An antenna engineer rarely integrates over the whole aperture. Far away, the field in a given direction is set by one transverse wave vector, and the corrections die out as inverse powers of distance. The height ripple that a scanning tunnelling microscope traces over a close-packed metal has a far formula of the same kind. The difference lies in what it costs to reach the far zone.

**What carries over.** In vacuum, the electron density at the Fermi level ripples because pairs of decaying waves interfere. Take a model metal: a hexagonal layer with an exponential tail on every atom and equal weight for every Bloch vector, so that no wave vector is missing. For a ripple with shortest surface reciprocal vector $G$, the slowest-decaying pair has parallel wave vectors $\pm G/2$; for the smooth background, the slowest wave is the one at zero. Far out, only waves close to these count, and the corrugation, the height difference between atom top and hollow, becomes

$$\Delta z=\frac{9}{2\kappa}\,F\,e^{-\gamma z}$$

Here $z$ is the height of the tip orbital's centre above the top nuclei, $\kappa=0.566$ bohr⁻¹ is the vacuum decay constant and $\gamma=0.625$ bohr⁻¹. The factor $F$ plays the part of an element pattern evaluated in a single direction: 1 for an s orbital at the tip, 2.41 for p$_z$, 9.7 for d$_{z^2}$.

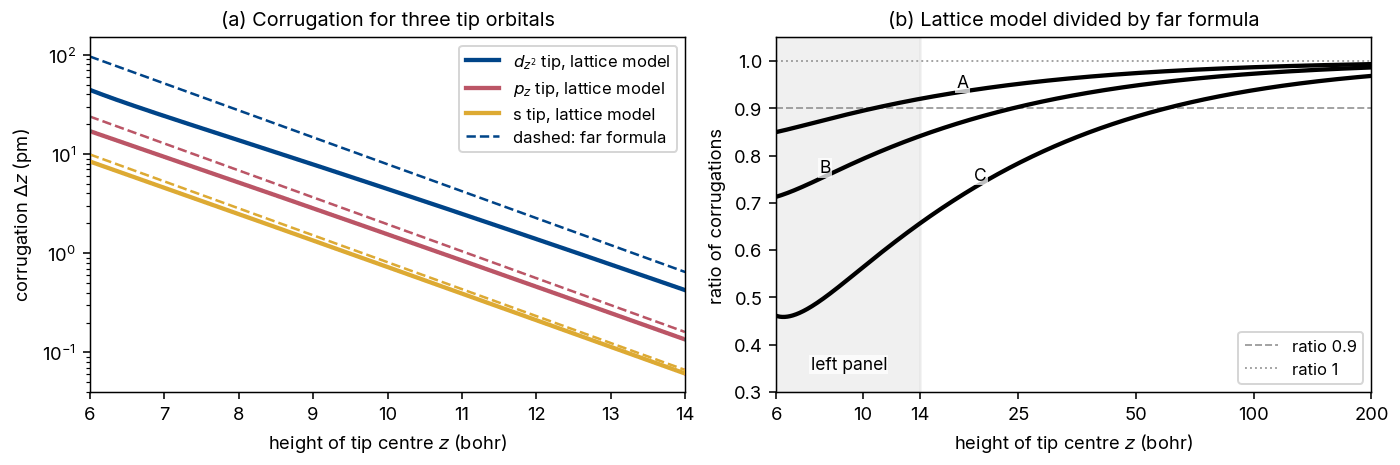

The solid lines in (a) keep all the waves of the same layer. The ratios in (b) therefore test the formula against this model, not against a real metal, where missing states can change even the decay rate. Curves A, B and C belong to s, p$_z$ and d$_{z^2}$, in the order of the gaps between solid and dashed lines in (a).

As with an antenna, a neighbourhood of wave vectors contributes, and its width shrinks only as $z^{-1/2}$. The more steeply the tip's response varies across that neighbourhood, the later the formula settles. A d$_{z^2}$ tip also amplifies the off-centre waves of the smooth background, by a factor of about $1+3/(\kappa z)$, or 1.53 at 10 bohr. The matching corrections to the ripple nearly cancel for this lattice. Curve C should therefore lie near curve A divided by 1.53: $0.90/1.53\approx0.59$. Look above 10 bohr in (b): C comes within a few hundredths of that, so most of its extra shortfall is an amplified background.

**What changes.** Doubling the distance to an antenna halves the far field. Going from 10 to 20 bohr here divides the far-formula corrugation by $e^{6.25}\approx520$. A decade is lost every $2.303/0.625\approx3.7$ bohr, while the error of the formula shrinks only algebraically.

Now find where C meets the dashed line at 0.9, and count the decades lost since the right edge of (a), where the blue solid line is already near 0.4 pm. There are more than ten. For this tip, the formula becomes accurate to about 10% only where there is no ripple left to measure.

**Where the formula is good enough.** For the size of the corrugation, asking that the full model reach at least 0.9 of the formula:

- **s tip:** from about 11 bohr outward. There the ripple is already below 1 pm.
- **p$_z$ tip:** from about 24 bohr, well beyond the heights in (a).
- **d$_{z^2}$ tip:** nowhere in (a). Use the full sum, or correct the formula with curve C.

The steep decay that makes the far zone so expensive helps with the reverse question: given a corrugation, how high is the tip? An amplitude error by a factor $r$ becomes a height error of only $\ln r/\gamma$, so even a factor of two costs $0.693/0.625\approx1.1$ bohr. You can see this by reading (a) horizontally. At 10 pm, the blue dashed line lies about 1 bohr to the right of the solid one; at 1 pm, the two yellow lines are only about 0.2 bohr apart.

So if the orbital is known and an uncertainty of about 1 bohr is acceptable, the far formula can place the tip across most of (a), even for d$_{z^2}$. At a known height, the same formula can give more than twice the model's corrugation, as it does for d$_{z^2}$ at the left edge of (a).